## Appendix: Response of a spreading copper stripe to changed conditions

### Model and conventions

A submonolayer stripe of Cu adatoms on W(110) is represented by a lattice gas without interactions other than site exclusion. Adsorption sites form a centred rectangular lattice with sides $a$ along $x$ and $b=\sqrt2\,a$ along $y$. Each site has four nearest neighbours, at the displacements $\mathbf d=(\pm a/2,\pm b/2)$. The occupation $n_{\mathbf r}$ is 0 or 1, and the coverage $\theta_{\mathbf r}=\langle n_{\mathbf r}\rangle$ is its mean over initial arrangements and hop histories.

An adatom attempts a hop to each neighbour at the rate $\Gamma$. The attempt succeeds if the target is empty and fails if it is occupied. The rate is the same for all sites and directions,

$$\Gamma=\nu\,e^{-E/k_BT}.$$

Deposition, desorption and second-layer occupation are excluded, and the terrace is unbounded.

The model uses an assumed lattice side $a$ = 0.32 nm, an assumed attempt frequency $\nu$ = 10¹³ s⁻¹ and an assumed barrier $E$ = 0.5 eV. The times and rates below therefore belong to this model.

### Question

The reference stripe has width $w$ = 100 nm along $x$, initial coverage $\theta_0$ = 0.4 and temperature 300 K. Its edges run along $y$, and the terrace outside is empty. Inside the stripe, sites are initially occupied independently of one another. Let $\tau$ be the time at which the coverage on the centre line has fallen to $\theta_0/2$.

How does $\tau$ respond, in sign and size, to each of these changes, made separately?

1. The initial coverage is raised to 0.8.
2. The temperature is raised to 330 K.
3. The stripe is widened to 150 nm at unchanged coverage.
4. The same number of adatoms is compressed into a narrower stripe of coverage 0.8.
5. The stripe is given a quarter turn, so that it spreads along $y$.
6. The terrace outside carries a background coverage $\theta_b$ = 0.1 of the same adatoms.
7. Site blocking is switched off, so that every attempted hop succeeds.

### The result that governs the response

An adatom enters site $\mathbf r$ from $\mathbf r+\mathbf d$ if the latter is occupied and $\mathbf r$ is empty; the reverse hop needs the reverse occupation. Summing gains and losses gives

$$\frac{d\langle n_{\mathbf r}\rangle}{dt}=\Gamma\sum_{\mathbf d}\Big[\langle n_{\mathbf r+\mathbf d}(1-n_{\mathbf r})\rangle-\langle n_{\mathbf r}(1-n_{\mathbf r+\mathbf d})\rangle\Big].$$

Both brackets contain the same product $n_{\mathbf r}n_{\mathbf r+\mathbf d}$ with the same sign before the subtraction. It cancels, whatever the correlations between the sites:

$$\frac{d\theta_{\mathbf r}}{dt}=\Gamma\sum_{\mathbf d}\left(\theta_{\mathbf r+\mathbf d}-\theta_{\mathbf r}\right).$$

This equation is linear and contains no pair averages. It is also the equation for the occupation probability of a lone adatom.

A plane wave $e^{i(k_xx+k_yy)}$ inserted into it decays at the rate

$$\omega=4\Gamma\left[1-\cos\frac{k_xa}{2}\cos\frac{k_yb}{2}\right].$$

To second order in the wavevector, $\omega=D_xk_x^2+D_yk_y^2$ with

$$D_x=\frac{\Gamma a^2}{2},\qquad D_y=\frac{\Gamma b^2}{2}=\Gamma a^2.$$

For coverage profiles that vary slowly over a lattice side, the collective diffusion equation is thus

$$\frac{\partial\theta}{\partial t}=D_x\frac{\partial^2\theta}{\partial x^2}+D_y\frac{\partial^2\theta}{\partial y^2}.$$

A lone adatom has the mean-square displacement $4\Gamma(a/2)^2t=2D_xt$ along $x$ and $4\Gamma(b/2)^2t=2D_yt$ along $y$. The collective diffusivities equal these single-adatom values at every coverage.

The number of successful hops does depend on coverage. If sites are occupied independently with uniform probability $\theta$, the mean rate of successful hops per adatom is

$$\frac{4\Gamma\,\theta(1-\theta)}{\theta}=4\Gamma(1-\theta).$$

The two statements agree because diffusion is driven by a difference of hop currents. For two neighbouring sites with independent occupations of mean $\theta_1$ and $\theta_2$, the net current is

$$\Gamma\theta_1(1-\theta_2)-\Gamma\theta_2(1-\theta_1)=\Gamma(\theta_1-\theta_2).$$

Blocking removes the amount $\Gamma\theta_1\theta_2$ from each of the two opposing currents and leaves their difference unchanged.

### Prediction by reasoning

**1. Higher coverage: no change.** The equation is linear. Doubling the initial coverage doubles the coverage everywhere and at all times, so the centre reaches half of its own initial value at the same moment. The hops per adatom become rarer, but the net current doubles.

**2. Higher temperature: shorter.** Temperature enters through $\Gamma$ alone, and $\tau$ is inversely proportional to $\Gamma$. The logarithmic sensitivity $d\ln\Gamma/d\ln T=E/k_BT$ is 19.3 at the reference temperature, so a modest rise in temperature shortens $\tau$ by much more than the ratio of the temperatures.

**3. Wider stripe: longer.** The width is the one length in the continuum problem, and a diffusivity has the dimension of length squared per time. Hence $\tau\propto w^2/D_x$.

**4. Compressed stripe: shorter.** Coverage has no influence on $\tau$, by case 1. The smaller width acts alone, and it acts quadratically.

**5. Quarter turn: half as long.** Every hop advances an adatom by $b/2$ along $y$ and by $a/2$ along $x$. The squared steps differ by a factor of 2, and so do the diffusivities.

**6. Background: longer.** A uniform coverage solves the diffusion equation, so the excess $\theta-\theta_b$ spreads with the same diffusivity as before and halves in the same time. At that moment the total coverage at the centre is $(\theta_0+\theta_b)/2$, which is still above $\theta_0/2$. The stated criterion is met later.

**7. No blocking: no change.** Independent adatoms gain $\Gamma n_{\mathbf r+\mathbf d}$ and lose $\Gamma n_{\mathbf r}$ per neighbour. Their mean occupation obeys the same equation, although they hop more often.

### Calculation of the reference case

For an initial coverage $\theta_0$ at $|x|<w/2$ and zero elsewhere, the solution is

$$\theta(x,t)=\frac{\theta_0}{2}\left[\operatorname{erf}\frac{w/2-x}{2\sqrt{D_xt}}+\operatorname{erf}\frac{w/2+x}{2\sqrt{D_xt}}\right].$$

At the centre this becomes $\theta(0,t)=\theta_0\operatorname{erf}\!\big(w/(4\sqrt{D_xt})\big)$. With $z_h$ defined by $\operatorname{erf}z_h=1/2$, which gives $z_h$ = 0.4769, the half-time is

$$\tau=\frac{w^2}{16\,z_h^2D_x}.$$

The inputs give $\Gamma$ = 3.98 × 10⁴ s⁻¹, $D_x$ = 2040 nm² s⁻¹ and $\tau$ = 1.35 s.

The lattice equation provides a check on the continuum step. Columns of sites lie $a/2$ apart, and the reference stripe covers $N=2w/a$ = 625 of them. Two of the four hop directions lead to each adjacent column, so a column wave of phase $k$ per column decays at the rate $4\Gamma(1-\cos k)=8\Gamma\sin^2(k/2)$. Summing the waves over the filled columns gives the centre-column coverage

$$\frac{\theta_c(t)}{\theta_0}=\frac1\pi\int_0^\pi\frac{\sin(Nk/2)}{\sin(k/2)}\,e^{-8\Gamma t\sin^2(k/2)}\,dk.$$

At $t=\tau$ this ratio is 0.5000. The integration is carried to $Nk$ = 20; the remainder is bounded by $N$ times the exponential factor at that point, which is 1.2 × 10⁻⁴⁵.

### Calculation of the changes

**1. Coverage.** $\theta_0$ does not occur in $\tau$, which stays at 1.35 s. At this time the centre coverage is 0.400 instead of 0.200. The initial rate of successful hops per adatom in the stripe interior falls from 9.56 × 10⁴ s⁻¹ to 3.19 × 10⁴ s⁻¹, a factor of 0.333. A prediction that scaled the diffusivity with this hop rate would have the wrong response.

**2. Temperature.** With $T'$ the raised temperature,

$$\frac{\tau'}{\tau}=\exp\left[\frac{E}{k_B}\left(\frac1{T'}-\frac1T\right)\right].$$

The factor is 0.172, and the half-time becomes 0.232 s.

**3. Width.** The factor is $(w'/w)^2$ = 2.25, and the half-time becomes 3.03 s.

**4. Compression.** Conservation of the adatom number fixes $\theta_0'w'=\theta_0w$, so $w'$ = 50 nm. The factor is $(\theta_0/\theta_0')^2$ = 0.250, and the half-time becomes 0.337 s.

The faster relative decay does not make the compressed stripe the more dilute one. At the reference half-time its centre coverage is $\theta_0'\operatorname{erf}(z_h\theta_0/\theta_0')$ = 0.211, compared with 0.200 for the reference stripe. The ordering holds at every later and earlier time $t>0$: at fixed $\theta_0w$ the centre coverage is proportional to $\operatorname{erf}(z)/z$ with $z=w/(4\sqrt{D_xt})$, and

$$\frac{\operatorname{erf}z}{z}=\frac{2}{\sqrt\pi}\int_0^1e^{-z^2u^2}\,du$$

decreases as $z$ grows. The narrower stripe has the smaller $z$ and hence the higher centre coverage.

**5. Quarter turn.** Replacing $D_x$ by $D_y=2D_x$ gives the factor 1/2 and a half-time of 0.673 s.

**6. Background.** The centre coverage is $\theta_b+(\theta_0-\theta_b)\operatorname{erf}z$. It equals $\theta_0/2$ at $z=z_b$, where

$$\operatorname{erf}z_b=\frac{\theta_0/2-\theta_b}{\theta_0-\theta_b}.$$

For $0<\theta_b<\theta_0/2$ the right side lies between 0 and 1/2, so $z_b<z_h$ and the time is longer. Here $z_b$ = 0.3046. The factor is $(z_h/z_b)^2$ = 2.45, and the time becomes 3.30 s. The excess coverage still halves in 1.35 s.

Time $t$ is varied in the plot of the centre coverage at 300 K for the reference stripe ($w$ = 100 nm, $\theta_0$ = 0.4), the same stripe on a background of $\theta_b$ = 0.1, and the compressed stripe of case 4 (width 50 nm, initial coverage 0.8). The background curve starts together with the reference curve but falls to $\theta_0/2$ later. The compressed stripe loses coverage fastest at first, yet its curve stays above the reference and approaches it at late times.

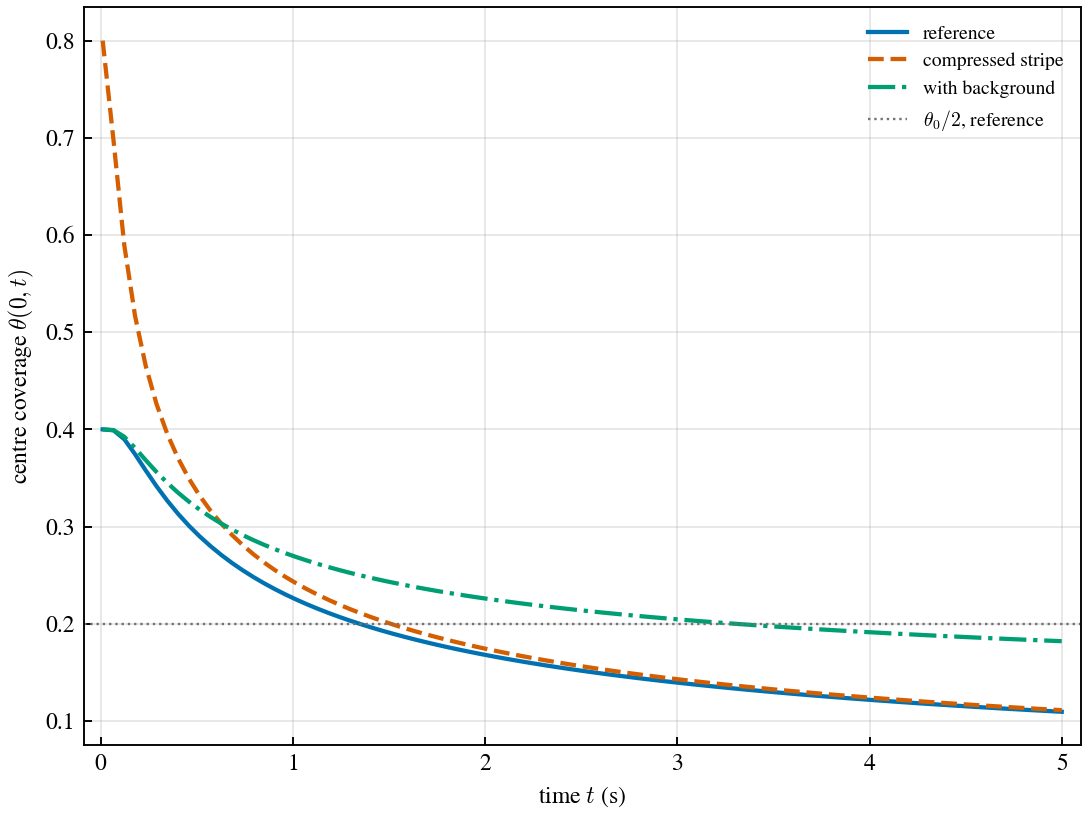

**7. Blocking.** The factor is 1. The initial hop rate per adatom in the stripe interior rises from 9.56 × 10⁴ s⁻¹ to $4\Gamma$ = 1.59 × 10⁵ s⁻¹, while the mean profile is the same at all times.

### Responses compared

| Change | Diffusivity along the spreading direction | Time to $\theta(0,t)=\theta_0/2$ (s) | Factor in time |
|---|---|---|---|
| Reference | $D_x$ | 1.35 | 1 |
| 1. Higher coverage | unchanged | 1.35 | 1 |
| 2. Higher temperature | raised | 0.232 | 0.172 |
| 3. Wider stripe | unchanged | 3.03 | 2.25 |
| 4. Same adatoms, narrower stripe | unchanged | 0.337 | 0.250 |
| 5. Quarter turn | doubled | 0.673 | 1/2 |
| 6. Background coverage | unchanged | 3.30 | 2.45 |
| 7. No blocking | unchanged | 1.35 | 1 |

In rows 1 and 4, $\theta_0$ denotes the initial coverage of the changed stripe. Temperature and direction act through the diffusivity, width acts through the distance to be covered, and the background acts through the criterion for the end point. Coverage and blocking change how often adatoms hop and leave the half-time as it was.